# Scatter point-spread function from mirror power spectral densities

**Lecturer:** We want the kernel that tells how mirror roughness spreads light over the wafer. These premises hold throughout:

- Incidence is near normal, and the height errors $h_i$ are small against the wavelength $\lambda$.
- The $h_i$ have zero mean, are statistically stationary and isotropic, and are independent from mirror to mirror.
- Between each mirror and the image, position and direction cosine transform linearly and alike along both transverse axes.
- All scattered light reaches the image plane, and reflectivity is uniform.

Spatial frequency $f$ is in cycles per length. $\mathrm{PSD}_i$ is two-dimensional and is normalised over the whole frequency plane:

$$\langle h_i^2\rangle=\sigma_i^2=\int \mathrm{PSD}_i(f)\,d^2f .$$

NA is the numerical aperture on the image side, and $D_i$ is the diameter of the footprint that one image point's light cone leaves on mirror $i$.

## Problem 1: From a deflection to a displacement

*A ray's direction cosine changes by $\delta$ at mirror $i$. How far does the ray move in the image plane?*

**Student:** By $\delta$ times the distance from mirror to wafer, surely?

**Lecturer:** That would need free space behind the mirror. Other mirrors may follow, so let the unfolded path have the matrix

$$\begin{pmatrix}y'\\p'\end{pmatrix}=\begin{pmatrix}A&B\\C&G\end{pmatrix}\begin{pmatrix}y\\p\end{pmatrix},\qquad AG-BC=1 .$$

Here $y$ is the position on the mirror, measured from the chief ray, and $p$ is the direction cosine. Primes mark the image plane.

**Solution.** A change $\delta$ in $p$ moves the ray by $B\delta$. To find $B$, follow the rays that form the axial image point. They arrive at $y'=0$, so $p=-Ay/B$, and

$$p'=Cy-\frac{GA}{B}\,y=-\frac{AG-BC}{B}\,y=-\frac{y}{B}.$$

The edge ray has $|y|=D_i/2$ and $|p'|=\mathrm{NA}$. Therefore

$$|B|=z_i=\frac{D_i}{2\,\mathrm{NA}},\qquad |\Delta r|=z_i|\delta| .$$

**Student:** So $z_i$ is not a distance I could measure with a ruler?

**Lecturer:** It is an effective distance. It equals the geometrical one if free space follows the mirror, because then $B$ is the path length.

## Problem 2: One ripple

*Mirror $i$ carries the ripple $h=a\cos(2\pi f x)$. Find the positions and strengths of the first-order ghost images. Evaluate the strength for $a=$ 0.1 nm and $\lambda=$ 13.5 nm.*

**Student:** A height $a$ is a phase $2\pi a/\lambda$. I'd start there.

**Lecturer:** Light travels to the surface and back. A height $h$ changes the path by $2h\cos\theta$ at incidence angle $\theta$, and near-normal incidence sets $\cos\theta$ to 1.

**Solution.** The phase is $\varphi=4\pi h/\lambda$, up to a sign convention that does not affect intensities. To first order,

$$e^{i\varphi}\approx 1+i\varphi=1+\frac{2\pi i a}{\lambda}\left(e^{2\pi i f x}+e^{-2\pi i f x}\right).$$

Each exponential changes the direction cosine by $\pm\lambda f$. By Problem 1 the ghosts lie at

$$|\Delta r|=\lambda z_i f,$$

and each carries the fraction $(2\pi a/\lambda)^2$ of the light. For the stated ripple that is 0.217 % per ghost.

**Student:** Why is a ghost a faithful copy of the image, and not a blurred one?

**Lecturer:** The map is linear, so every ray receives the same displacement $\pm B\lambda f$ and the same tilt $\pm G\lambda f$. The common tilt multiplies the copy by a phase ramp, which leaves its intensity unchanged.

Now add the two ghosts:

$$2\left(\frac{2\pi a}{\lambda}\right)^2=\left(\frac{4\pi}{\lambda}\right)^2\frac{a^2}{2}.$$

Since $a^2/2$ is the mean square height of the ripple, the scattered fraction is $(4\pi/\lambda)^2$ times the height variance.

## Problem 3: A random surface

*Replace the ripple by a random surface with spectral density $\mathrm{PSD}_i$. Find the mean image.*

**Student:** Ghosts of different ripples overlap. You can't just add their intensities.

**Lecturer:** For one particular surface they do interfere. The average over the ensemble removes the cross terms, as the solution shows.

**Solution.** Write $h_i(\mathbf x)=\int H(\mathbf f)\,e^{2\pi i\mathbf f\cdot\mathbf x}\,d^2f$. Stationarity gives

$$\langle H(\mathbf f)H^*(\mathbf f')\rangle=\mathrm{PSD}_i(f)\,\delta(\mathbf f-\mathbf f').$$

Let $U_0$ be the image field without roughness and $I_0=|U_0|^2$. Every component displaces a copy of $U_0$, so the first-order field is

$$U_1(\mathbf r)=\frac{4\pi i}{\lambda}\int H(\mathbf f)\,e^{i\alpha(\mathbf f,\mathbf r)}\,U_0(\mathbf r-\lambda B\mathbf f)\,d^2f,$$

with $\alpha$ the real phase from the tilt. The delta function leaves

$$\langle|U_1|^2\rangle=\frac{16\pi^2}{\lambda^2}\int \mathrm{PSD}_i(f)\,I_0(\mathbf r-\lambda B\mathbf f)\,d^2f .$$

Substitute $\mathbf s=\lambda B\mathbf f$, so that $d^2f=d^2s/(\lambda z_i)^2$. Isotropy makes the sign of $B$ irrelevant:

$$\langle|U_1|^2\rangle=\int P_i(s)\,I_0(\mathbf r-\mathbf s)\,d^2s,\qquad P_i(r)=\frac{16\pi^2}{\lambda^4z_i^2}\,\mathrm{PSD}_i\!\left(\frac{r}{\lambda z_i}\right).$$

**Student:** The phase gave me $\lambda^{-2}$. Where does $\lambda^{-4}$ come from?

**Lecturer:** Two powers come from the squared phase. The other two come from the area: a frequency cell $d^2f$ is spread over the image area $(\lambda z_i)^2d^2f$.

**Student:** And if I insert a one-dimensional PSD from a line scan?

**Lecturer:** Check the units. The two-dimensional PSD has units of length$^4$, so $P_i$ is a fraction per area. A one-dimensional PSD has units of length$^3$, and the result would no longer be a fraction per area.

**Student:** You have added light. Where was it taken from?

**Lecturer:** From the direct image. The second-order term $-\varphi^2/2$ has the mean $-T_i/2$, where

$$T_i=\left(\frac{4\pi\sigma_i}{\lambda}\right)^2 .$$

Its interference with $U_0$ contributes $-T_iI_0$. The integral of $P_i$ over the image plane is $T_i$ as well, so energy is conserved to this order.

## Problem 4: Several mirrors

*Combine the mirrors, and bound the error of the first-order direct fraction for Gaussian height errors.*

**Student:** Light scattered at mirror 1 meets five more rough mirrors. Doesn't a plain sum ignore that?

**Lecturer:** It does, and the order of the terms tells us what was dropped.

**Solution.** The first-order fields of two mirrors are independent with zero mean, so their cross terms average to zero. Scattering at both mirrors $i$ and $j$ is of order $T_iT_j$ and is dropped. What remains is

$$\langle I\rangle=\Big(1-\sum_iT_i\Big)I_0+P*I_0,$$

$$\boxed{P(r)=\sum_i\frac{16\pi^2}{\lambda^4z_i^2}\,\mathrm{PSD}_i\!\left(\frac{r}{\lambda z_i}\right),\qquad z_i=\frac{D_i}{2\,\mathrm{NA}}}$$

where $*$ is the two-dimensional convolution. The relation is linear in $I_0$, so it also holds after summing over the points of an incoherent source.

For Gaussian heights, $\langle e^{i\varphi_i}\rangle=e^{-T_i/2}$. With $T=\sum_iT_i$, the mean field has the intensity $e^{-T}I_0$. The first-order direct fraction is $1-T$, and for $T\ge 0$

$$0\le e^{-T}-(1-T)\le \frac{T^2}{2}.$$

## Problem 5: A six-mirror EUV scanner

*A model scanner has six mirrors, $\mathrm{NA}=$ 0.33 and $\lambda=$ 13.5 nm. Find the flare at the centre of a dark disc of radius $R=$ 10 µm in an unbounded clear field. Take $I_0=0$ inside the disc and $I_0=1$ outside.*

**Lecturer:** We need a surface model. Let all six mirrors have the assumed roughness $\sigma=$ 0.1 nm, the assumed length $\xi=$ 0.1 mm, and the assumed spectrum

$$\mathrm{PSD}(f)=\frac{2\pi\sigma^2\xi^2}{\left(1+4\pi^2\xi^2f^2\right)^{3/2}} .$$

Its integral over the frequency plane is $\sigma^2$, as the normalisation demands. The footprint diameters in the table below are assumed too.

**Solution.** Insert the spectrum in the kernel and define $w_i=\lambda z_i/(2\pi\xi)$:

$$P_i(r)=\frac{T_i}{2\pi w_i^2}\left(1+\frac{r^2}{w_i^2}\right)^{-3/2}.$$

At the centre of the disc the direct image is dark, so the flare is the part of the kernel beyond $R$:

$$F=\sum_iF_i,\qquad F_i=\int_R^\infty P_i(r)\,2\pi r\,dr=\frac{T_i}{\sqrt{1+R^2/w_i^2}} .$$

In a clear field without the disc, the direct and scattered parts add up to $(1-T)+T=1$. Thus $F$ is the flare relative to the clear-field intensity.

| Mirror | $D_i$ (mm), assumed | $z_i$ (mm) | $w_i$ (µm) | $F_i$ (%) |
|---|---:|---:|---:|---:|
| 1 | 100 | 152 | 3.26 | 0.268 |
| 2 | 150 | 227 | 4.88 | 0.380 |
| 3 | 80 | 121 | 2.60 | 0.218 |
| 4 | 120 | 182 | 3.91 | 0.315 |
| 5 | 60 | 90.9 | 1.95 | 0.166 |
| 6 | 400 | 606 | 13.0 | 0.687 |

Each mirror scatters $T_i=$ 0.866 % of the light, and all six together scatter $T=$ 5.20 %. At $r=R$ the summed kernel is $P(R)=$ 2.30 × 10⁻⁵ µm⁻². The flare at the centre of the disc is

$F=$ **2.04 %** of the clear-field intensity.

**Student:** Mirror 6 contributes the most. So a large footprint scatters more light?

**Lecturer:** No. All the $T_i$ are equal here, because $T_i$ contains $\sigma$ and $\lambda$ but no diameter. The footprint sets how far the light goes. A larger $D_i$ gives a larger $w_i$, which moves light from the centre of the kernel to beyond $R$. At $r=0$ the order is reversed: $P_i(0)=T_i/(2\pi w_i^2)$ is highest for mirror 5, which has the smallest footprint.

The kernels of mirrors 5 and 6 cross at $r=$ 7.8 µm, so mirror 6 is the stronger of the two everywhere beyond the disc radius $R$. The plot shows both kernels and the sum $P$ over all six mirrors against $r$, for $\sigma=$ 0.1 nm, $\xi=$ 0.1 mm, $\lambda=$ 13.5 nm, $\mathrm{NA}=$ 0.33 and the footprints of the table.

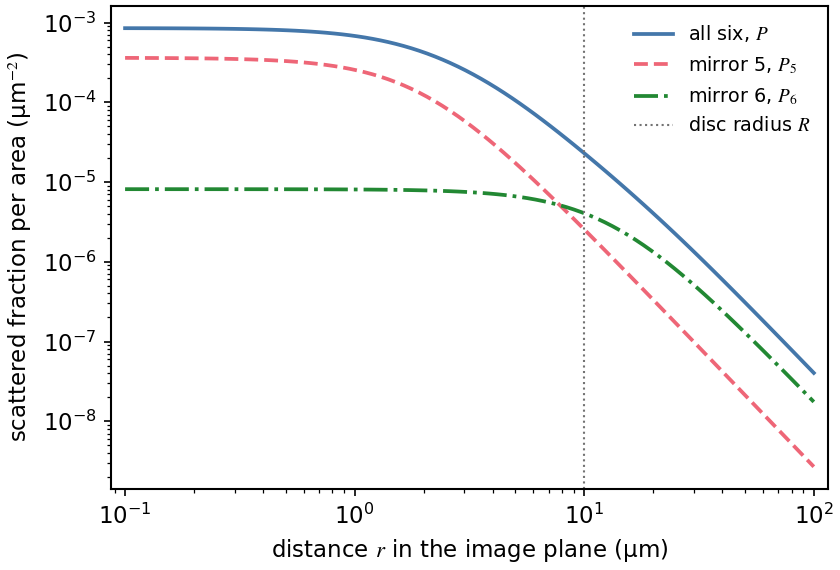

**Student:** Is six mirrors' worth of scatter still "small"?

**Lecturer:** Use the bound from Problem 4. For Gaussian heights the direct fraction is $e^{-T}=$ 0.9493, against $1-T=$ 0.9480 to first order. The difference is 0.00133, below the bound $T^2/2=$ 0.00135.

**Student:** Suppose I want 1 % flare in the same disc. Must I polish in proportion?

**Lecturer:** $F$ is proportional to $\sigma^2$ when $\xi$ and the footprints stay fixed. The roughness therefore scales with the square root of the flare:

$$\sigma_{\rm new}=\sigma\sqrt{\frac{F_{\rm new}}{F}} .$$

All six mirrors of the model then need $\sigma_{\rm new}=$ 0.0701 nm.